# Dose-limited and stage-limited scanner throughput with repeated exposures

## Statement

A step-and-scan tool exposes a wafer field by field, moving each field at constant speed through an illuminated slit. A layer is completed by $N$ such passes over the wafer. Under premises P1–P6 below, the greatest number of wafers per unit time on which one scanner can complete the layer is

$$R_N=\frac{1}{N\left[T+F\left(t+\dfrac{H+s}{v}\right)\right]},\tag{1}$$

where the scan speed is

$$v=\min\left(v_{\max},\,\frac{P}{DW}\right).\tag{2}$$

| Symbol | Meaning |
|---|---|
| $N$ | number of exposure passes per layer |
| $F$ | number of fields scanned in one pass |
| $H$ | length of a field along the scan |
| $W$ | width of a field, and of the slit, across the scan |
| $s$ | height of the slit along the scan |
| $P$ | greatest power available in the slit at the wafer plane |
| $D$ | dose required in each pass |
| $v_{\max}$ | greatest scan speed of the stage |
| $t$ | overhead time per field |
| $T$ | overhead time per wafer and per pass |

The scanner is called **dose-limited** when $P/(DW)<v_{\max}$ and **stage-limited** when $P/(DW)\ge v_{\max}$. The two regimes meet at the crossover power $P_c$ for a given dose, or equivalently at the crossover dose $D_c$ for a given power:

$$P_c=DWv_{\max},\qquad D_c=\frac{P}{Wv_{\max}}.\tag{3}$$

In the dose-limited regime the time per pass rises linearly with the dose. In the stage-limited regime it depends on neither dose nor power. In both regimes, $N$ passes at the same dose divide the single-pass rate by $N$.

## Premises and conventions

All lengths, speeds and powers refer to the wafer plane. Dose is the energy per unit area incident on the wafer where the mask is clear, and $P$ is the power that the whole slit delivers through a clear mask. Losses between the source and the wafer are therefore already contained in $P$. The layer rate counts wafers that have received all $N$ passes.

**P1. Fields.** A pass consists of $F$ rectangular fields of length $H$ and width $W$. Each is scanned once over its full length, including a field that overhangs the edge of the wafer.

**P2. Slit.** The slit is a rectangle of width $W$ and height $s$. Its irradiance is uniform across the scan and constant in time during a scan. Along the scan it has a profile $g(\eta)$, where $\eta$ is the distance behind the leading edge of the slit. The profile is positive for $0<\eta<s$, vanishes outside this interval, and is normalised by

$$\int_0^s g(\eta)\,d\eta=1.\tag{4}$$

**P3. Scan.** The wafer moves relative to the slit at a constant speed $u$, and the whole slit passes over every point of the field. Blades stop the light that would fall outside the field. Every point of the field must receive the clear-mask dose $D$.

**P4. Limits.** The speed can be set to any value with $0<u\le v_{\max}$. The power $P_u$ used at that speed can be set, by attenuation, to any value with $0<P_u\le P$.

**P5. Overheads.** Each field costs a time $t$ in addition to its scan, for stepping, reversing and settling. Each pass costs a further time $T>0$, which comprises the parts of wafer exchange, alignment and mask change during which no field is being stepped or scanned. These times do not overlap one another or the scans, and they do not depend on speed, power or dose.

**P6. Passes and supply.** Each wafer receives $N$ passes on the same scanner and is loaded anew for each. All passes have the same parameters. The scanner works without interruption, no pass is repeated for rework, and the number of wafers that have been started but not finished stays below a fixed bound $B$.

## Proof

### Step 1. Dose delivered by the moving slit

Take coordinates fixed to the wafer, with the field occupying $0\le y\le H$ along the scan. Let $\tau$ be the running time, with $\tau=0$ at the moment when the leading edge of the slit reaches $y=0$. By P3 the leading edge is at $u\tau$, so the point $y$ lies a distance

$$\eta=u\tau-y$$

behind it. By P2 the irradiance at this point is

$$I(y,\tau)=\frac{P_u}{W}\,g(u\tau-y).\tag{5}$$

The prefactor follows from (4): integrating (5) over the width $W$ and the height $s$ of the slit returns the power $P_u$.

The point is lit while $0<\eta<s$, that is, during

$$\frac{y}{u}<\tau<\frac{y+s}{u}.\tag{6}$$

Its dose is the time integral of the irradiance over this interval. At fixed $y$ the substitution $\eta=u\tau-y$ gives $d\tau=d\eta/u$, and hence

$$\int_{y/u}^{(y+s)/u} I(y,\tau)\,d\tau=\frac{P_u}{Wu}\int_0^s g(\eta)\,d\eta=\frac{P_u}{Wu}.\tag{7}$$

The result contains no $y$, so the dose is uniform over the field. It also contains neither the slit height nor the shape of the profile. For a flat profile, $g=1/s$, the cancellation can be read off directly: the irradiance is $P_u/(Ws)$, the time under the slit is $s/u$, and $s$ drops out of their product.

Setting (7) equal to the required dose fixes the power that goes with a given speed:

$$P_u=DWu.\tag{8}$$

### Step 2. Duration of one scan

By P3 the scan has to cover the interval (6) for every $y$ between $0$ and $H$. The earliest of these intervals belongs to $y=0$ and begins at $\tau=0$. The latest belongs to $y=H$ and ends at $\tau=(H+s)/u$. The shortest scan that covers all of them therefore lasts

$$t_{\mathrm{scan}}=\frac{H+s}{u}.\tag{9}$$

The travel is $H+s$ because the leading edge must cross the field, a distance $H$, and the trailing edge must then reach the far end, a further distance $s$.

This further distance cannot be shortened without loss of dose. If the scan stopped after a travel $H+\ell$ with $0\le\ell<s$, the point $y=H$ would receive the fraction $\int_0^\ell g\,d\eta$ of the dose (7). Since $g$ is positive between $\ell$ and $s$, that fraction is less than one.

### Step 3. Duration of one pass

By P5 the scan time and the overheads add. One field takes $t+(H+s)/u$. By P1 a pass contains $F$ fields, and it carries the wafer overhead once. A pass at speed $u$ therefore occupies the scanner for

$$C(u)=T+F\left(t+\frac{H+s}{u}\right).\tag{10}$$

### Step 4. The best admissible speed

P4 places two conditions on the speed. The stage requires $u\le v_{\max}$. The source requires $P_u\le P$, which by (8) is

$$u\le v_D,\qquad v_D=\frac{P}{DW}.\tag{11}$$

Both conditions hold when $0<u\le\min(v_{\max},v_D)$, and every speed in this interval can be realised by choosing the power (8).

Because $T$ and $t$ do not depend on $u$, differentiation of (10) gives

$$\frac{dC}{du}=-\frac{F(H+s)}{u^2}<0.$$

The pass is thus shortest at the upper end of the admissible interval, $u=v=\min(v_{\max},v_D)$, which is (2). Giving different speeds to different fields cannot shorten it further, because each field obeys the same two conditions and its own scan time (9) is least at $v$.

In the dose-limited regime the scanner uses the full power $P$ and runs the stage below its greatest speed. In the stage-limited regime it runs at $v_{\max}$ and uses the power $DWv_{\max}=P_c\le P$, so any surplus is attenuated. Solving $v_D=v_{\max}$ for $P$ or for $D$ gives (3). From here on, $C$ without an argument means $C(v)$.

### Step 5. From passes to finished layers

Let the scanner start at time zero and work for a time $\Theta$. By P6 it is never idle, so the number $n$ of completed passes satisfies

$$\frac{\Theta}{C}-1<n\le\frac{\Theta}{C}.$$

Let $M$ be the number of finished wafers. They account for $NM$ passes. The remaining $m=n-NM$ passes belong to unfinished wafers. There are fewer than $B$ of these, each with at most $N-1$ completed passes, so $0\le m\le(N-1)B$. Inserting $M=(n-m)/N$ in the bounds on $n$ and dividing by $\Theta$ gives

$$\frac{1}{NC}-\frac{1+(N-1)B}{N\Theta}<\frac{M}{\Theta}\le\frac{1}{NC}.$$

As $\Theta\to\infty$ the lower bound tends to the upper one. The layer rate, defined as the long-time limit of $M/\Theta$, is therefore

$$R_N=\frac{1}{NC}.\tag{12}$$

Step 4 has made $C$ as small as the premises allow, so this rate is the greatest attainable. Substituting (10) at $u=v$ gives (1), which completes the proof.

The time that a wafer spends away from the scanner between passes, for development or etching, does not appear in (12). Under P6 the scanner exposes other wafers during that time.

## Consequences

### The two regimes in one formula

Define the total overhead of a pass and the total scan time at the greatest stage speed:

$$C_0=T+Ft,\qquad S=\frac{F(H+s)}{v_{\max}}.$$

The reciprocal of the smaller of two positive numbers is the larger of their reciprocals. With (2) and (3) this gives

$$\frac1v=\max\left(\frac{1}{v_{\max}},\frac{DW}{P}\right)=\frac{1}{v_{\max}}\max\left(1,\frac{D}{D_c}\right),$$

and the pass time becomes

$$C=C_0+S\max\left(1,\frac{D}{D_c}\right).\tag{13}$$

As a function of dose, $C$ is constant up to $D_c$. Beyond $D_c$ it is a straight line of slope $S/D_c=FW(H+s)/P$. It is continuous at $D_c$, where its slope jumps. The two branches of the rate are

$$R_N=\frac{1}{N\left[C_0+FDW(H+s)/P\right]}\qquad(D>D_c),\tag{14}$$

$$R_N=\frac{1}{N(C_0+S)}\qquad(D\le D_c).\tag{15}$$

Since the maximum in (13) is at least one and $S$ is positive,

$$R_N\le\frac{1}{N(C_0+S)}<\frac{1}{NC_0}.\tag{16}$$

The first bound is the most that a stronger source or a lower dose can achieve with a given stage. The second is approached when both $v_{\max}$ and $P$ grow without limit at fixed overheads.

### Energy balance

During one scan the slit is supplied with the energy $P_v(H+s)/v$, where $P_v$ is the power (8) at $u=v$. This energy equals $DW(H+s)$. Through a clear mask the field receives the dose $D$ over the area $WH$, an energy $DWH$. The useful fraction is therefore

$$\epsilon=\frac{H}{H+s}.\tag{17}$$

The remainder, $DWs$, is stopped by the blades while the slit enters and leaves the field. The scan term in (14) can now be written as $FDWH/(\epsilon P)$: it is the energy needed by all the fields, divided by the useful part of the power. At fixed power a taller slit leaves the speed (2) unchanged and lowers the rate through the longer travel.

### Sensitivity to power, dose and stage speed

Let $\phi$ be the fraction of a pass spent scanning:

$$\phi=\frac{F(H+s)}{vC}=1-\frac{C_0}{C},\qquad 0<\phi<1.\tag{18}$$

From (12), $\ln R_N=-\ln N-\ln C$. The derivative found in Step 4 then gives

$$\frac{\partial\ln R_N}{\partial\ln v}=-\frac{v}{C}\frac{dC}{dv}=\phi.$$

For $D>D_c$ the speed is $P/(DW)$, and the chain rule yields

$$\frac{\partial\ln R_N}{\partial\ln P}=\phi,\qquad\frac{\partial\ln R_N}{\partial\ln D}=-\phi,\qquad\frac{\partial\ln R_N}{\partial\ln v_{\max}}=0.\tag{19}$$

For $D<D_c$ the speed is $v_{\max}$. The first two derivatives then vanish and the third equals $\phi$.

For a finite change, multiply the speed by a factor $k>1$. The part $(1-\phi)C$ of the pass time is unchanged, and the part $\phi C$ is divided by $k$. The rate is multiplied by

$$G=\frac{1}{1-\phi+\phi/k}.\tag{20}$$

The denominator exceeds $1/k$ by $(1-\phi)(1-1/k)>0$, so $G<k$: the rate rises by a smaller factor than the speed. A dose-limited scanner gains speed in proportion to power until $P$ reaches $P_c$. The greatest gain obtainable from the source is therefore (20) with $k=P_c/P$.

### The cost of pitch division

Suppose that the layer is a long array of parallel lines of pitch $p$, that each line is printed by one pass, and that two lines printed in the same pass must have centres at least $p_1$ apart.

Among any $N+1$ consecutive lines, two must belong to the same pass, by the pigeonhole principle. Their centres are at most $Np$ apart, so $Np\ge p_1$ is necessary. The condition is also sufficient: assigning the lines to the passes in cyclic order gives each pass an array of pitch $Np$. The least number of passes is thus

$$N=\left\lceil\frac{p_1}{p}\right\rceil,\tag{21}$$

where $\lceil x\rceil$ is the smallest integer not less than $x$.

The pass time $C$ does not contain $N$. At fixed dose and fixed scanner parameters, (12) and (21) give

$$R_N=\frac{R_1}{N}\le\frac{p}{p_1}\,R_1.\tag{22}$$

The rate falls in steps as the pitch is reduced, and equality holds when $p_1/p$ is an integer. The crossover (3) does not contain $N$ either, so repeating a pass at the same dose does not change the regime.

## Results under modified premises

### Different doses in different passes

Modify P6 so that pass $j$ needs the dose $D_j$, with all other parameters unchanged. Steps 1–4 apply to each pass separately. The scanner time per finished wafer is the sum of the pass times (13), and the rate is its reciprocal:

$$\frac1R=NC_0+S\sum_{j=1}^{N}\max(1,x_j),\qquad x_j=\frac{D_j}{D_c}.\tag{23}$$

Each term of the sum is at least $1$ and at least $x_j$. The sum is therefore at least $N$ and at least $Q/D_c$, where $Q=\sum_j D_j$ is the total dose. Hence

$$\frac1R\ge NC_0+S\max\left(N,\frac{Q}{D_c}\right).\tag{24}$$

If no dose exceeds $D_c$, the sum equals $N$. If no dose is below $D_c$, it equals $Q/D_c$. In both cases (24) is an equality. If one dose lies strictly above $D_c$ and another strictly below, the sum exceeds both $N$ and $Q/D_c$, and the inequality is strict. An equal division, $D_j=Q/N$, thus attains the greatest rate for a given total dose.

A single pass at the dose $Q$ takes $C_0+S\max(1,Q/D_c)$. Subtracting this from (24) shows that dividing the same total dose among $N$ passes adds at least $(N-1)C_0$ to the time per wafer.

### A pulsed source

Modify P2 so that the light arrives in instantaneous pulses of energy $E$ at a repetition rate $f$, with mean power $P_u=Ef$. Between pulses the slit advances by $\delta=u/f$. With a pulse at $\tau=0$, the dose at $y$ is

$$\frac{E}{W}\sum_j g(j\delta-y),$$

where $j$ runs over the integers. Average this over an interval of $y$ of length $\delta$ inside the field. The arguments of the successive terms then sweep adjacent intervals of length $\delta$, which together cover the support of $g$ once. By (4) the mean dose is

$$\frac{E}{W\delta}=\frac{Ef}{Wu}=\frac{P_u}{Wu}.$$

This is (7) again. Equations (1) and (2) therefore hold for a pulsed source when $P$ is the available mean power and the dose requirement of P3 is placed on the average over one pulse spacing.

### An overhead that grows with speed

Modify P5 so that every field is followed by a reversal of the stage at a constant acceleration of magnitude $a$. Changing the velocity from $u$ to $-u$ takes $2u/a$. Let the field overhead be $t=t_0+2u/a$, with $t_0$ constant. Then

$$\frac{dC}{du}=F\left(\frac2a-\frac{H+s}{u^2}\right).$$

The derivative is negative below the speed $v_a=\sqrt{a(H+s)/2}$ and positive above it. The best admissible speed is consequently

$$v=\min(v_{\max},v_D,v_a).\tag{25}$$

Equation (1) holds with this speed and with $t=t_0+2v/a$. The choice (2) remains the best one when $v_a\ge\min(v_{\max},v_D)$.

## Numerical illustration

Consider ArF immersion double exposure of wafers of diameter 300 mm at a dose of 30 mJ/cm² in each pass, under P1–P6. The scanner is a model system with the assumed parameters below, and all the results belong to this model. The wavelength and the immersion optics enter through the values of $P$, $D$ and $p_1$.

| Assumed parameter | Value |
|---|---|
| Field width $W$ | 26 mm |
| Field length $H$ | 33 mm |
| Slit height $s$ | 8 mm |
| Greatest stage speed $v_{\max}$ | 800 mm/s |
| Wafer-plane power $P$ | 4 W |
| Field overhead $t$ | 0.1 s |
| Wafer overhead $T$ | 5 s |
| Least single-pass pitch $p_1$ | 80 nm |
| Pitch of the layer $p$ | 45 nm |

**Passes and fields.** Equation (21) gives $N$ = 2. Assume that the fields form a rectangular grid with one corner at the centre of the wafer, and that every field overlapping the wafer is scanned. In one quadrant, the field with indices $i,j\ge0$ has its innermost corner at $(iW,jH)$. It overlaps a wafer of radius $r$ when $(iW)^2+(jH)^2<r^2$. Counting the allowed $j$ in each column and adding the four quadrants gives

$$F=4\sum_{0\le i<r/W}\left\lceil\frac{\sqrt{r^2-(iW)^2}}{H}\right\rceil,$$

so that $F$ = 104.

**Speed.** By (11) the source permits $v_D$ = 513 mm/s. This is below $v_{\max}$, so the scanner is dose-limited and $v=v_D$. By (3) the crossover power is 6.24 W and the crossover dose is 19.2 mJ/cm².

**Pass time.** Each scan covers 41 mm and lasts 80.0 ms. By (17), 80.5 % of the supplied energy falls within the field. The scans of one pass take 8.31 s and the overheads take $C_0$ = 15.4 s. The pass time is $C$ = 23.7 s, and the scanning fraction is $\phi$ = 0.351.

**Rate.** Rates are quoted per hour, that is, per 3600 s. A single exposure would give $R_1$ = 152 wafers per hour. For the double exposure, (1) gives

$R_2$ = **75.9 wafers per hour**.

**Dependence on power.** The table repeats the calculation for three further assumed powers, with all other parameters unchanged.

| $P$ (W) | Regime | $v$ (mm/s) | $C$ (s) | $R_2$ (wafers per hour) |
|---|---|---|---|---|
| 2 | dose-limited | 256 | 32.0 | 56.2 |
| 4 | dose-limited | 513 | 23.7 | 75.9 |
| 8 | stage-limited | 800 | 20.7 | 86.8 |
| 16 | stage-limited | 800 | 20.7 | 86.8 |

Raising the power from 4 W to the crossover is an increase of 56 %. By (20) it raises the rate by 14.4 %, to the stage-limited value of 86.8 wafers per hour, and further power adds nothing. With these overheads, (16) keeps the double-exposure rate below 117 wafers per hour for any source and any stage speed.

**Dependence on dose.** At the original power, halving the dose of each pass to 15 mJ/cm² takes it below $D_c$. The two passes are then stage-limited, and (23) gives 86.8 wafers per hour. They deliver the same total dose as one pass at 30 mJ/cm², yet they occupy the scanner for 17.7 s longer per wafer. Of this difference, 15.4 s is the overhead of the second pass, and 2.35 s arises because the stage cannot reach the speed that the halved dose would permit.

A single pass at $D$ = 30 mJ/cm² is compared in the figure with two passes at $D$ each and with two passes at $D/2$ each, as the power is varied with the other parameters unchanged. Each rate rises with power until the stage limits it, at $P_c$ = 6.24 W for the full dose and at 3.12 W for the halved dose. Halving the dose therefore helps the double exposure only below $P_c$: both double-exposure curves level off at 86.8 wafers per hour, half the stage-limited rate of a single pass.

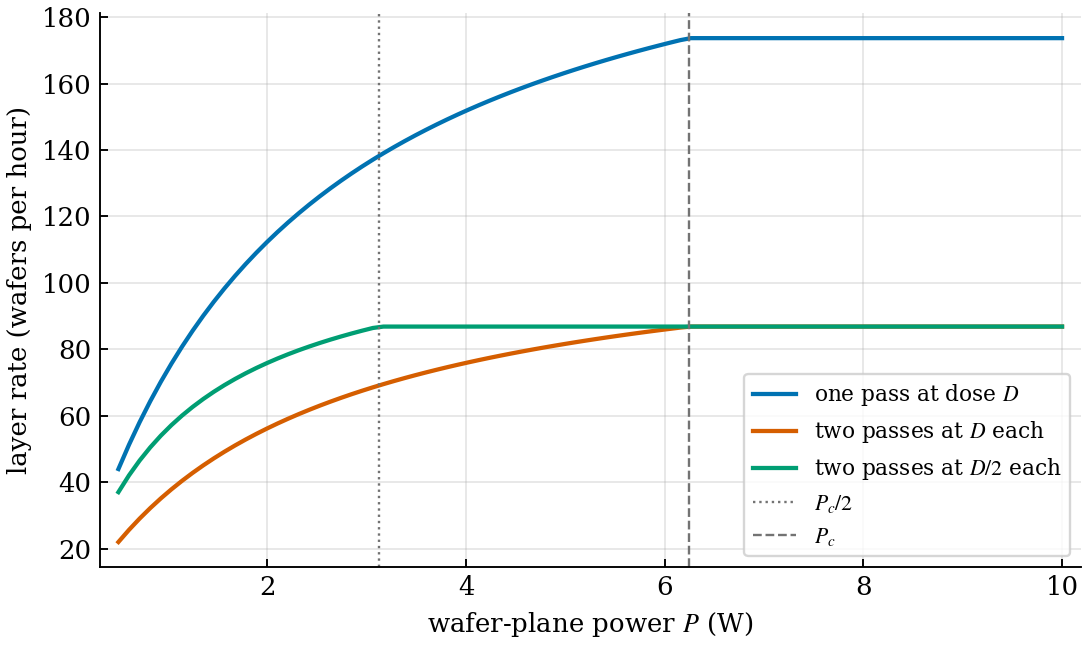

